# Vibronic coupling inferred from a false origin and the coth law

## Model and data

I want to find how strongly one vibration mixes a weak electronic transition with a strong one. My system is a pyrene-like model molecule. In its S₁ fluorescence I call the 0–0 line band I and the first vibronically induced line band III. Its structure is assumed, so what I infer belongs to the model and not to pyrene. The results hold under these premises:

- The point group is $D_{2h}$, with $x,y,z$ transforming as $B_{3u},B_{2u},B_{1u}$. There are three real, nondegenerate electronic states: the ground state $0$ ($A_g$), the S₁ state $k$ ($B_{2u}$) and a higher state $\ell$ ($B_{1u}$), the lender of intensity.
- There is one vibration, of symmetry $B_{3g}$, with mass-weighted coordinate $Q$. The surfaces of $0$ and $k$ are harmonic about $Q=0$, with independent quanta $\varepsilon_g=\hbar\omega_g$ and $\varepsilon_e=\hbar\omega_e$.
- Vibronic states are Born–Oppenheimer products, and the transition dipole is kept to first order in $Q$.
- The initial vibrational levels are in thermal equilibrium, and no parameter depends on temperature.

By the strength of a line I mean the squared length of its transition-dipole vector. The integrated strength $W(T)$ is the sum over all lines of the $0\to k$ absorption, each weighted by the population of its initial level. By Einstein's formula for spontaneous emission, the photon rate of a line at energy $E$ is proportional to $E^3$ times its strength. I quote energies as wavenumbers, $E/hc$.

The following values were made for this exercise and rounded as data are. The first four refer to the limit $T\to0$, the last two to the geometry $Q=0$.

| Quantity | Value | Standard error |
|---|---|---|
| Band I, $E_{\rm I}$ (cm⁻¹) | 26874 | 1 |
| Band III in emission, $E_{\rm III}$ (cm⁻¹) | 26422 | 1 |
| First induced absorption line, $E_a$ (cm⁻¹) | 27287 | 1 |
| Ratio of photon rates III/I, $R$ | 1.55 | 0.03 |
| Gap $\Delta=E_\ell-E_k$ (cm⁻¹) | 4000 | 100 |
| Lender strength $W_\ell=\mu_{0\ell}^2$ (debye²) | 25.2 | 0.5 |

The integrated strength is given at $N=5$ temperatures, each value with standard error $\sigma=$ 0.001 debye².

| $T_i$ (K) | 10 | 200 | 300 | 400 | 500 |
|---|---|---|---|---|---|
| $W_i$ (debye²) | 0.101 | 0.104 | 0.116 | 0.129 | 0.146 |

I take all errors as independent, treat the temperatures as error-free, and propagate errors to first order. The unknowns are the two quanta, the allowed and borrowed strengths, and the coupling between $k$ and $\ell$.

## The borrowed dipole

I expand the electronic Hamiltonian as $H(Q)=H(0)+H'Q$, with $H'=\partial H/\partial Q$ at $Q=0$. First-order perturbation theory gives

$$|k;Q\rangle=|k\rangle+Q\sum_{n\ne k}|n\rangle\frac{H'_{nk}}{E_k-E_n},$$

and likewise for the ground state. The nuclear part of the dipole operator drops out between orthogonal electronic states. Collecting the terms linear in $Q$ in $\langle0;Q|\boldsymbol\mu|k;Q\rangle$, I get the Herzberg–Teller derivative

$$\frac{d\boldsymbol\mu_{0k}}{dQ}=\sum_{n\ne k}\frac{\boldsymbol\mu_{0n}H'_{nk}}{E_k-E_n}+\sum_{m\ne0}\frac{H'_{0m}\boldsymbol\mu_{mk}}{E_0-E_m}.\tag{1}$$

Since $H$ is totally symmetric, $H'$ transforms as $Q$. For a dipole component of species $\Gamma_\mu$, a term of the first sum needs $\Gamma_n=\Gamma_0\otimes\Gamma_\mu$ and $\Gamma_Q=\Gamma_n\otimes\Gamma_k$. A term of the second needs $\Gamma_m=\Gamma_\mu\otimes\Gamma_k$ and $\Gamma_Q=\Gamma_0\otimes\Gamma_m$. Both lead to the same necessary condition for a nonzero derivative,

$$\Gamma_Q\subset\Gamma_0\otimes\Gamma_\mu\otimes\Gamma_k .$$

In my model the product is $B_{1g}$ for $x$, $A_g$ for $y$ and $B_{3g}$ for $z$, so the vibration induces a dipole along $z$. The second sum would need an electronic state of species $B_{3g}$, which the model lacks. The allowed dipole $\mu_{\rm I}$ lies along $y$. With $\lambda=H'_{\ell k}$,

$$\boldsymbol\mu_{0k}(Q)=\mu_{\rm I}\,\mathbf e_y+\mu'Q\,\mathbf e_z,\qquad \mu'=-\frac{\mu_{0\ell}\,\lambda}{\Delta}.$$

I define the allowed strength $B$, the borrowed strength $A$, and the coupling energy $V$ at the root-mean-square zero-point displacement:

$$B=\mu_{\rm I}^2,\qquad A=\mu'^2\frac{\hbar}{2\omega_g},\qquad V=|\lambda|\sqrt{\frac{\hbar}{2\omega_g}}.$$

These definitions give

$$A=W_\ell\,\frac{V^2}{\Delta^2}.\tag{2}$$

## False origins and the band ratio

A line joining level $v$ of the ground state with level $w$ of state $k$ lies at $E_{00}+w\varepsilon_e-v\varepsilon_g$, where $E_{00}$ is the 0–0 energy. The oscillators share their centre, so their wavefunctions have definite parity about the same point. The constant dipole therefore connects levels with even $w-v$, and the term $\mu'Q$ connects levels with odd $w-v$.

At $T\to0$ absorption starts from $v=0$ and emission from $w=0$. The $z$-polarised series has no 0–0 line and begins one quantum away from it, at a false origin:

$$E_{\rm I}=E_{00},\qquad E_a=E_{00}+\varepsilon_e,\qquad E_{\rm III}=E_{00}-\varepsilon_g.\tag{3}$$

For the intensities I use the oscillator functions $\chi_0=(\omega/\pi\hbar)^{1/4}e^{-\omega Q^2/2\hbar}$ and $\chi_1=\sqrt{2\omega/\hbar}\,Q\chi_0$. The product of the two lowest functions, one from each surface, is a Gaussian of variance $\hbar/(\omega_g+\omega_e)$. Hence

$$\langle1_g|Q|0_e\rangle=\sqrt{\frac{2\omega_g}{\hbar}}\,\langle0_g|Q^2|0_e\rangle=\sqrt{\frac{2\omega_g}{\hbar}}\,\frac{\hbar}{\omega_g+\omega_e}\,\langle0_g|0_e\rangle .$$

Band III has strength $\mu'^2\langle1_g|Q|0_e\rangle^2$ and band I has strength $B\langle0_g|0_e\rangle^2$. The overlap cancels in their ratio, and with the factor $E^3$ I obtain

$$R=K\,\frac AB,\qquad K=\left(\frac{E_{\rm III}}{E_{\rm I}}\right)^3\left(\frac{2\varepsilon_g}{\varepsilon_g+\varepsilon_e}\right)^2.\tag{4}$$

## The coth law

The two parts of the dipole are perpendicular, so their strengths add without a cross term. The upper vibrational levels form a complete set. Summing over them from a given $v$ gives

$$\sum_w\big|\langle w_e|\boldsymbol\mu_{0k}|v_g\rangle\big|^2=B+\mu'^2\langle v_g|Q^2|v_g\rangle=B+A\,(2v+1).$$

The populations are $(1-s)s^v$ with $s=e^{-\varepsilon_g/k_BT}$, so the mean of $2v+1$ is $(1+s)/(1-s)$. The integrated strength is then

$$W(T)=B+\mu'^2\frac{\hbar}{2\omega_g}\coth\frac{\hbar\omega_g}{2k_BT}=B+A\coth\frac{\varepsilon_g}{2k_BT}.\tag{5}$$

The upper frequency has dropped out through completeness. Equations (4) and (5) give me two routes to the division of the strength between $A$ and $B$.

## First inversion: positions and heating

Equation (3) gives $\varepsilon_g=E_{\rm I}-E_{\rm III}=$ 452 cm⁻¹ and $\varepsilon_e=E_a-E_{\rm I}=$ 413 cm⁻¹. Each is a difference of two positions with error $\sigma_E$, so each has the error $\sqrt2\,\sigma_E=$ 1.4 cm⁻¹.

For now I hold $\varepsilon_g$ fixed and put $x_i=\varepsilon_g/2k_BT_i$ and $c_i=\coth x_i$. Equation (5) is a straight line in $c_i$. Minimising $\sum_i(W_i-B-Ac_i)^2$ gives the thermal estimates

$$A_T=\frac1S\sum_i(c_i-\bar c)W_i,\qquad B_T=\bar W-A_T\bar c,\qquad S=\sum_i(c_i-\bar c)^2,$$

where a bar denotes the mean over the five points.

| $T_i$ (K) | 10 | 200 | 300 | 400 | 500 |
|---|---|---|---|---|---|
| $c_i$ | 1.000 | 1.081 | 1.258 | 1.490 | 1.749 |
| Residual in units of $\sigma$ | 0.94 | -0.94 | 0.26 | -0.78 | 0.52 |

The squares of these residuals sum to $\chi^2=$ 2.7, with 3 degrees of freedom.

Both estimates are linear in the $W_i$. The weights that make up $A_T$ sum to zero, so $A_T$ is uncorrelated with $\bar W$, whose variance is $\sigma^2/N$. It follows that

$$\operatorname{var}A_T=\frac{\sigma^2}{S},\qquad \operatorname{var}B_T=\sigma^2\left(\frac1N+\frac{\bar c^2}{S}\right),\qquad \operatorname{cov}(A_T,B_T)=-\frac{\sigma^2\bar c}{S}.$$

With $\bar c=$ 1.315 and $S=$ 0.376, I find $A_T=$ 0.0607 ± 0.0016 debye² and $B_T=$ 0.0394 ± 0.0022 debye². Their correlation coefficient is -0.979. It is negative because $B_T$ is the intercept at $c=0$ while the data lie at $c\ge1$: an error that raises the slope lowers the intercept.

For comparison with the band ratio I need $u=B/A$. Its thermal estimate is $u_T=\bar W/A_T-\bar c$, a function of two uncorrelated quantities, so

$$\operatorname{var}u_T=\frac{\sigma^2}{A_T^2}\left(\frac1N+\frac{\bar W^2}{A_T^2S}\right).$$

This gives $u_T=$ 0.649 ± 0.053.

## The cost of leaving the frequency free

To see what the line positions contribute, I let the heating data determine $\varepsilon_g$ as well and linearise about the fit above. Differentiating the hyperbolic cotangent gives

$$\delta c_i=-\eta_i\,\frac{\delta\varepsilon_g}{\varepsilon_g},\qquad \eta_i=x_i\,(c_i^2-1).\tag{6}$$

The model then changes by $\delta W_i=\delta B+c_i\,\delta A-\eta_iA_T\,\delta\varepsilon_g/\varepsilon_g$. Subtracting the means eliminates $\delta B$. For the remaining variables, $\delta A$ and $A_T\,\delta\varepsilon_g/\varepsilon_g$, the normal matrix has diagonal entries $S$ and $S_\eta=\sum_i(\eta_i-\bar\eta)^2$. Its off-diagonal entry is $-S_{c\eta}$, with $S_{c\eta}=\sum_i(c_i-\bar c)(\eta_i-\bar\eta)$. The covariance matrix is $\sigma^2$ times its inverse, so with $r=S_{c\eta}/\sqrt{SS_\eta}$ the errors are

$$\sigma_A=\frac{\sigma}{\sqrt{S(1-r^2)}},\qquad \frac{\sigma_{\varepsilon_g}}{\varepsilon_g}=\frac{\sigma}{A_T\sqrt{S_\eta(1-r^2)}}.$$

At my five temperatures $r=$ 0.990. The error of $A$ would grow by a factor of 7.0, and $\varepsilon_g$ would be uncertain by 49 cm⁻¹. I therefore keep the quantum from the line positions.

## Second inversion: adding the band ratio

The positions give $K=$ 1.038, and equation (4) gives $u=K/R=$ 0.670 ± 0.013, where the error is $u\,\sigma_R/R$ at fixed positions. This differs from $u_T$ by 0.021, less than the combined standard error of 0.055. The cold band ratio and the growth on heating are thus consistent with one borrowed strength.

The band ratio gives the smaller error, so I take $u$ from it and use the $W_i$ to set the scale. With $g_i=u+c_i$, equation (5) reads $W_i=Ag_i$, and least squares gives

$$A=\frac1G\sum_ig_iW_i,\qquad G=\sum_ig_i^2,\qquad B=uA.\tag{7}$$

Varying both the numerator and $G$, I get

$$\delta A=\frac1G\sum_ig_i\,\delta W_i+\sum_ip_i\,(\delta u+\delta c_i),\qquad p_i=\frac{W_i-2Ag_i}{G},$$

and $\delta B=u\,\delta A+A\,\delta u$. Here $\delta c_i$ is given by (6), and the logarithmic derivative of $u=K/R$ is

$$\frac{\delta u}{u}=-\frac{\delta R}{R}+3\frac{\delta E_{\rm III}}{E_{\rm III}}-3\frac{\delta E_{\rm I}}{E_{\rm I}}+2\frac{\delta\varepsilon_g}{\varepsilon_g}-2\frac{\delta E_a-\delta E_{\rm III}}{\varepsilon_g+\varepsilon_e},$$

with $\delta\varepsilon_g=\delta E_{\rm I}-\delta E_{\rm III}$.

Put $P=\sum_ip_i$. The five strengths contribute $\sigma/\sqrt G$ to the error of $A$ and $u$ times that to the error of $B$. The band ratio contributes $|P|\,u\,\sigma_R/R$ and $|A+uP|\,u\,\sigma_R/R$ respectively. A line position can enter through both $u$ and the $c_i$, so I collect the full coefficient of each of $\delta E_{\rm I}$, $\delta E_{\rm III}$ and $\delta E_a$ before adding the three in quadrature.

| Source | Error of $A$ (debye²) | Error of $B$ (debye²) |
|---|---|---|
| Integrated strengths | 0.00022 | 0.00015 |
| Band ratio | 0.00038 | 0.00052 |
| Line positions | 0.00006 | 0.00018 |
| Sum in quadrature | 0.00045 | 0.00057 |

The result is $A=$ 0.06006 ± 0.00045 debye² and $B=$ 0.04022 ± 0.00057 debye². The band ratio is the largest source of error in both. Including it has reduced the error of $A$ by a factor of 3.6 relative to the thermal fit at fixed $\varepsilon_g$.

The temperature $T$ runs along the horizontal axis of the plot, which shows equation (5) and its two parts with $A$ and $B$ fixed at these values and $\varepsilon_g=$ 452 cm⁻¹. The total starts from the plateau $A+B=$ 0.100 debye² and follows the five $W_i$, although they set only its scale, while the band ratio and the line positions fix its shape. The borrowed part exceeds the constant allowed part even in the cold limit and carries all the growth on heating.

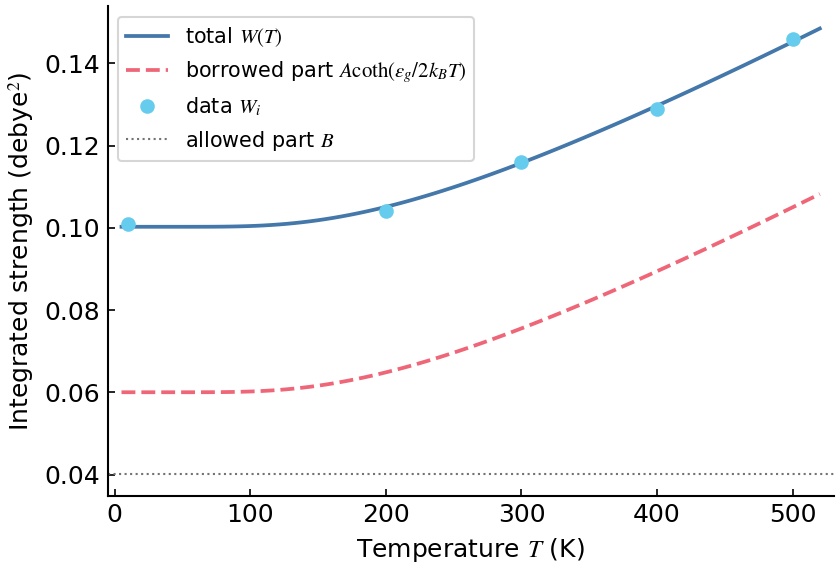

## Dipole derivative and coupling

The definition of $A$ gives $|\mu'|=\sqrt{2\omega_gA/\hbar}$, whose relative variation is $\tfrac12(\delta A/A+\delta\varepsilon_g/\varepsilon_g)$. Again collecting the coefficient of each position first, I find $|\mu'|=$ 1.269 ± 0.005 debye amu$^{-1/2}$ Å$^{-1}$.

Solving (2) for the coupling and taking its logarithmic derivative gives

$$V=\Delta\sqrt{\frac{A}{W_\ell}},\qquad \left(\frac{\sigma_V}{V}\right)^2=\left(\frac{\sigma_\Delta}{\Delta}\right)^2+\left(\frac{\sigma_A}{2A}\right)^2+\left(\frac{\sigma_{W_\ell}}{2W_\ell}\right)^2.$$

The three relative contributions are 2.5 %, 0.37 % and 0.99 %, so the gap is the largest source of error. A calibration factor common to all the $W_i$ and $W_\ell$ would multiply $A$ and $B$ by that factor and cancel in $V$. The data contain $\lambda$ through its square, which leaves its sign undetermined.

The coupling of the model is $V=$ 195.3 ± 5.3 cm⁻¹. At 500 K, averaged over the thermal distribution of $Q$ in the ground state from which absorption starts, the lender's weight in the S₁ state is $\lambda^2\langle Q^2\rangle/\Delta^2=Ac_5/W_\ell=$ 0.42 %. This admixture supplies the fraction $c_i/(u+c_i)$ of the integrated absorption strength, which rises from 60 % at 10 K to 72 % at 500 K.